# One spin, two channels: how the finite-size Kondo levels respond to a change

## The question

A localised spin $s=1/2$ sits at one end of a short wire that carries $k=2$ identical conduction channels. The spin couples antiferromagnetically to the electrons of both. At the intermediate-coupling Kondo fixed point the energy levels, measured from the ground level in units of $\varepsilon_0=\pi\hbar v/l$, begin with

$$0,\quad \tfrac18,\quad \tfrac12,\quad \tfrac58,\quad 1 .$$

Here $v$ is the electron velocity and $l$ the wire length. One item is now changed at a time:

1. the wire length is doubled;
2. a channel is added, or one is removed;
3. the local spin is raised from $1/2$ to $1$;
4. the far end of the wire is altered so that all one-particle levels move by half a spacing;
5. a gate adds a weak scattering potential next to the spin.

In which direction do the levels move, and by how much?

For energies, take a model wire with assumed velocity 2 × 10⁵ m/s and assumed length 1000 nm. The unit is then $\varepsilon_0=$ 0.414 meV, and the first excited level lies at $\varepsilon_0/8=$ 0.0517 meV.

## The tool: fusion

### Premises and conventions

The channels are identical, each has both spin directions, and the electrons have a linear dispersion and no interaction with each other away from the local spin. The wire is long compared with the Kondo length $\hbar v/(k_BT_K)$, where $T_K$ is the Kondo temperature, and the fixed-point Hamiltonian alone is kept. The spin satisfies $s\le k/2$.

Without the local spin, the one-particle levels lie at $(n+\tfrac12)\varepsilon_0$ with integer $n$, measured from the Fermi level. An added electron or a hole therefore costs at least $\tfrac12$ in units of $\varepsilon_0$.

The many-electron states can be sorted into towers. A tower is labelled by its charge $Q$ (electrons added to the neutral ground state), a spin $j\le k/2$, and a flavour label that describes how the channels are occupied. Its levels are

$$E=\frac{Q^2}{4k}+\frac{j(j+1)}{k+2}+E_{\rm fl}+n,\qquad n=0,1,2,\dots$$

For one added electron, $Q=1$ and $j=\tfrac12$, and the flavour part is $E_{\rm fl}=(k^2-1)/[2k(k+2)]$. The three parts add up to

$$\frac1{4k}+\frac{3}{4(k+2)}+\frac{k^2-1}{2k(k+2)}=\frac12 ,$$

which is the cost of an electron in the lowest empty level.

### Absorbing the spin

The spin part of the Hamiltonian is written with the Fourier modes $\mathbf J_n$ of the electron spin density:

$$H_s=\varepsilon_0\left[\frac1{k+2}\sum_n \mathbf J_{-n}\cdot\mathbf J_n+\lambda\sum_n\mathbf J_n\cdot\mathbf S\right].$$

The sums run over all integers, the first is normal ordered, and constants are dropped. The modes obey the SU(2)$_k$ algebra

$$[J^a_n,J^b_m]=i\epsilon^{abc}J^c_{n+m}+\frac{kn}{2}\,\delta^{ab}\delta_{n+m,0}.$$

Now define $\boldsymbol{\mathcal J}_n=\mathbf J_n+\mathbf S$. Since $\mathbf S$ commutes with $\mathbf J_n$ and $[S^a,S^b]=i\epsilon^{abc}S^c$, the new modes obey the same algebra with the same $k$. Expanding the product gives

$$\sum_n\boldsymbol{\mathcal J}_{-n}\cdot\boldsymbol{\mathcal J}_n=\sum_n\mathbf J_{-n}\cdot\mathbf J_n+2\sum_n\mathbf J_n\cdot\mathbf S+\text{constant}.$$

At $\lambda=2/(k+2)$ the coupling term therefore completes the square. The Hamiltonian again has its free form, written in the new modes.

What remains is to decide which towers of the new modes occur. The Affleck–Ludwig fusion rule, taken here as a premise, states that charge and flavour stay as they were, while each spin $j$ is replaced by

$$j'=|j-s|,\ |j-s|+1,\ \dots,\ \min(j+s,\;k-j-s).$$

This is the addition of angular momenta with an upper cut-off, which keeps $j'\le k/2$.

### A shortcut for $s=1/2$

The neutral ground state has $j=0$ and becomes $j'=\tfrac12$, with spin energy $\tfrac34/(k+2)$. Subtract this from every fused level. A free tower with energy $E$ and spin $j$ then gives

$$j'=j+\tfrac12:\quad E+\frac{j}{k+2},\qquad\qquad j'=j-\tfrac12:\quad E-\frac{j+1}{k+2}.$$

The first branch requires $j\le (k-1)/2$, the second $j\ge\tfrac12$. Flavour no longer appears explicitly, because it is contained in $E$.

No level falls below zero. Each electron or hole carries spin $\tfrac12$ and costs at least $\tfrac12$, so the lowest state of a free tower with spin $j$ has $E\ge j$. The first branch is then non-negative. The second is at least $[(k+1)j-1]/(k+2)$, which for $j\ge\tfrac12$ is at least

$$g_k=\frac{k-1}{2(k+2)} .$$

This minimum is reached by one added electron or one hole.

### The starting spectrum

For $k=2$ the shortcut gives:

| Free tower: $E$, $j$ | Charge | New spin $j'$ | New level |
|---|---|---|---|
| $0$, $0$ | $0$ | $1/2$ | $0$ |
| $1/2$, $1/2$ | $\pm1$ | $0$ | $1/2-3/8=1/8$ |
| $1$, $1$ | $0,\pm2$ | $1/2$ | $1-1/2=1/2$ |
| $1/2$, $1/2$ | $\pm1$ | $1$ | $1/2+1/8=5/8$ |
| $1$, $0$ | $\pm2$ | $1/2$ | $1$ |

The first excitation ($n=1$) of the ground tower also lies at $1$. One free level at $\tfrac12$ has thus split into a pair at $\tfrac18$ and $\tfrac58$.

## Change 1: double the wire length

**Reasoning.** The length enters through $\varepsilon_0$ alone. The labels $Q$, $j$ and flavour do not depend on it, and neither does the fusion rule. All spacings must shrink by the same factor, while their ratios stay fixed.

**Calculation.** Since $\varepsilon_0\propto 1/l$, doubling $l$ halves each energy. The first excited level drops from 0.0517 meV to 0.0258 meV. In the new unit it is still at $\tfrac18$.

## Change 2: add or remove a channel

**Reasoning.** Fusion moves a free level by an amount proportional to $1/(k+2)$. A third channel makes this shift smaller, so both members of the split pair must move back towards their parent at $\tfrac12$. The lower member rises and the upper one falls. The lower member has the larger shift to lose, so it moves further.

**Calculation.** For $j=\tfrac12$ and $E=\tfrac12$ the pair is

$$\frac12-\frac{3}{2(k+2)},\qquad \frac12+\frac{1}{2(k+2)} .$$

Going from $k=2$ to $k=3$ gives

$$\tfrac18\to\tfrac15\quad(\text{up by }\tfrac3{40}),\qquad \tfrac58\to\tfrac35\quad(\text{down by }\tfrac1{40}).$$

In the model wire the lower level rises by 0.0310 meV and the upper one falls by 0.0103 meV. The level formerly at $\tfrac12$, whose parent has $E=1$ and $j=1$, rises to $1-\tfrac25=\tfrac35$. It now coincides with the upper member of the pair.

Removing a channel works in the opposite direction. At $k=1$ the lower member falls to $\tfrac12-\tfrac12=0$. The upper member disappears, because $j'=1$ exceeds the largest allowed spin $k/2=\tfrac12$.

The complete $k=1$ spectrum follows from the same two branches. Towers with even $Q$ have $j=0$ and integer $E$, and they keep their energy. Towers with odd $Q$ have $j=\tfrac12$ and half-odd-integer $E$, and they fall by $\tfrac12$. All levels are now integers. The ground level holds four states: a spin doublet with $Q=0$ and one singlet each with $Q=\pm1$.

These are the states of free electrons with a one-particle level at the Fermi energy, which each spin direction may fill or leave empty. The one-particle levels have moved by half a spacing, which is a phase shift of $\pi/2$.

## Change 3: raise the local spin to 1

**Reasoning.** For $k=2$ the largest tower spin is $1$. A local spin of this size leaves the fusion rule no choice: $j=0$ becomes $1$, $j=\tfrac12$ stays $\tfrac12$, and $j=1$ becomes $0$. With one outcome per tower, the free level at $\tfrac12$ can no longer split into a pair. The offset of $\tfrac18$ should disappear.

**Calculation.** The rule is $j'=1-j$, and the energy becomes

$$E+\frac{(1-j)(2-j)-j(j+1)}{4}=E-j+\frac12 .$$

Since $E\ge j$, the lowest value is $\tfrac12$. Measured from it, the levels are $E-j$. An even number of electrons and holes gives integer $E$ and integer $j$; an odd number makes both half-odd-integer. The difference $E-j$ is thus an integer in each case.

Two different readings follow, and they have opposite signs:

- The cost of adding one electron falls from $\tfrac18$ to $0$, a decrease of 0.0517 meV.
- The first level above the ground level rises from $\tfrac18$ to $1$, an increase of 0.362 meV.

Both are consistent because states have merged into the ground level. It now contains $3$ states from the tower $j=0$, $8$ from the one-electron and one-hole towers, and $5$ from the towers with $j=1$. The sum is $16=2^4$: two channels times two spin directions give four one-particle states at the Fermi energy, each empty or filled. The spin-1 problem with two channels therefore has the spectrum of free electrons with phase shift $\pi/2$.

## Change 4: move the free levels by half a spacing

**Reasoning.** The local spin is again $\tfrac12$ and $k=2$. Now the far end of the wire is altered so that the one-particle levels without the local spin lie at $n\varepsilon_0$ instead of $(n+\tfrac12)\varepsilon_0$. The free ground level changes from one state to $16$, which might suggest a large effect on the fused levels too.

Change 3 gives a different prediction. It showed that a half-spacing shift acts on the towers as $j\to1-j$, with charge and flavour untouched. Fusion with spin $\tfrac12$ treats $j=0$ and $j=1$ alike, since both become $\tfrac12$. It should not notice the exchange.

**Calculation.** Apply the half-spacing shift first and the local spin second:

| Original $j$ | After half-spacing shift | After fusion with $1/2$ | Fusion without the shift |
|---|---|---|---|
| $0$ | $1$ | $1/2$ | $1/2$ |
| $1/2$ | $1/2$ | $0,\ 1$ | $0,\ 1$ |
| $1$ | $0$ | $1/2$ | $1/2$ |

The last two columns agree for each tower, so the whole spectrum is unchanged. The size of the effect is zero.

With one channel the result is different. There, both the half-spacing shift and the local spin act as $j\to\tfrac12-j$, and two such steps cancel. The fused levels change from integers to the original free sequence, and the first positive level moves from $1$ to $\tfrac12$.

## Change 5: add a scattering potential

**Reasoning.** Let the gate potential act equally on both channels and both spin directions. It then couples to charge, while the local spin rearranges the spin label alone. The two effects add. An attractive potential must lower states with an extra electron and raise states with a hole. Neutral states should keep their distance from the neutral ground state.

**Calculation.** Describe the potential by a phase shift $\delta$, positive for attraction, which moves each one-particle level by $-\delta/\pi$ in units of $\varepsilon_0$. A state of charge $Q$ then moves by $-Q\delta/\pi$, apart from a constant common to all states. The charge energy becomes

$$\frac{Q^2}{4k}-\frac{Q\delta}{\pi}=\frac{1}{4k}\left(Q-\frac{2k\delta}{\pi}\right)^2-\frac{k\delta^2}{\pi^2}.$$

This is a parabola in $Q$ whose minimum the gate displaces. For $k=2$ the level at $\tfrac18$ splits:

$$Q=+1:\ \frac18-\frac{\delta}{\pi},\qquad Q=-1:\ \frac18+\frac{\delta}{\pi}.$$

With an assumed phase shift $\delta=$ 0.15 rad, the extra electron costs 0.0319 meV and the hole 0.0714 meV. Their mean remains 0.0517 meV.

The neutral state stays lowest as long as $|\delta|<\pi/8$. To see this, note that the lowest fused level of charge $Q$ lies at $Q^2/8$ before the potential is added: for even $Q$ it has $j'=\tfrac12$ and no flavour energy, and for odd $Q$ it has $j'=0$ and flavour energy $\tfrac3{16}$, which cancels the subtracted ground-state energy. The condition $Q^2/8>|Q\delta|/\pi$ is most restrictive at $|Q|=1$. The assumed phase shift satisfies it.

The energy of the lowest level with $Q=+1$ and with $Q=-1$, measured from the lowest neutral level, is plotted against the phase shift $\delta$ for $k=2$ and $s=1/2$, with the wire length held at 1000 nm and the velocity at 2 × 10⁵ m/s. The two levels start together at $\delta=0$ and separate linearly, the hole level rising as fast as the electron level falls. At $\delta=\pi/8$ the electron level crosses the neutral one, and beyond that point it lies below it.

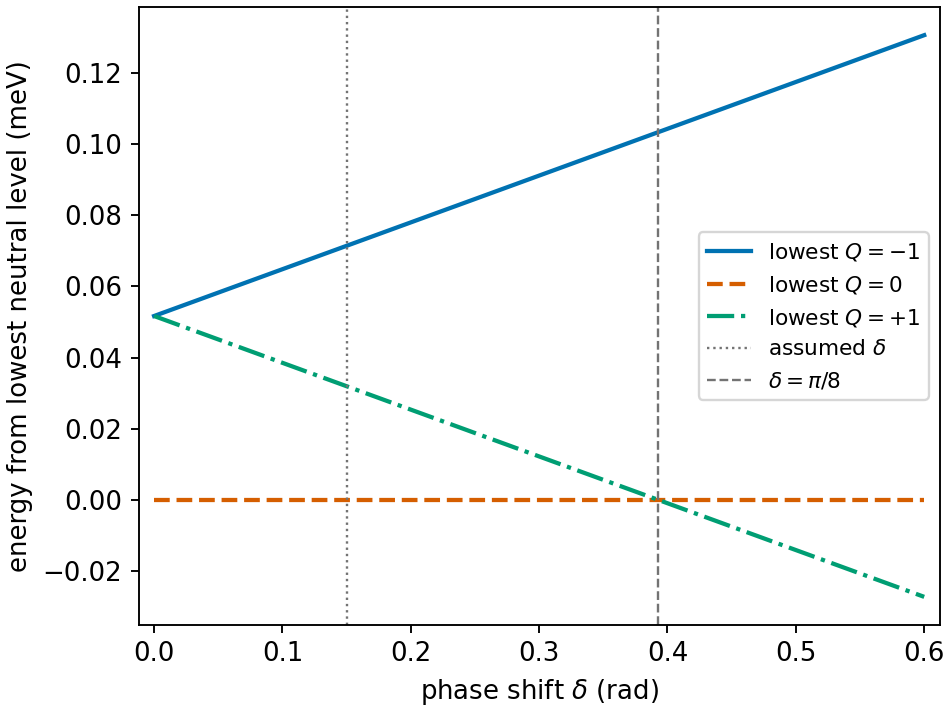

## The answers side by side

Energies refer to the model wire. Positive changes are upward.

| Change | Level followed | Before → after, in original $\varepsilon_0$ | Change in meV |
|---|---|---|---|
| $l$ doubled | lowest $Q=\pm1$ | $1/8\to1/16$ | −0.0258 |
| $k=2\to3$ | lowest $Q=\pm1$ | $1/8\to1/5$ | 0.0310 |
| $k=2\to3$ | upper member of the pair | $5/8\to3/5$ | −0.0103 |
| $k=2\to1$ | lowest $Q=\pm1$ | $1/8\to0$ | −0.0517 |
| $s=1/2\to1$ | lowest $Q=\pm1$ | $1/8\to0$ | −0.0517 |
| $s=1/2\to1$ | first level above ground | $1/8\to1$ | 0.362 |
| free levels moved by half a spacing | all | unchanged | 0 |
| attractive potential | lowest $Q=+1$ | $1/8\to1/8-\delta/\pi$ | −0.0197 |

Each prediction came from asking which factor the change touches. Length sets the unit, channel number sets the size of the fusion shift, local spin selects the new towers, and a potential tilts the charge parabola. The half-spacing shift exchanges two towers that fusion with spin $\tfrac12$ sends to the same place, so at $k=2$ it leaves no trace in the levels.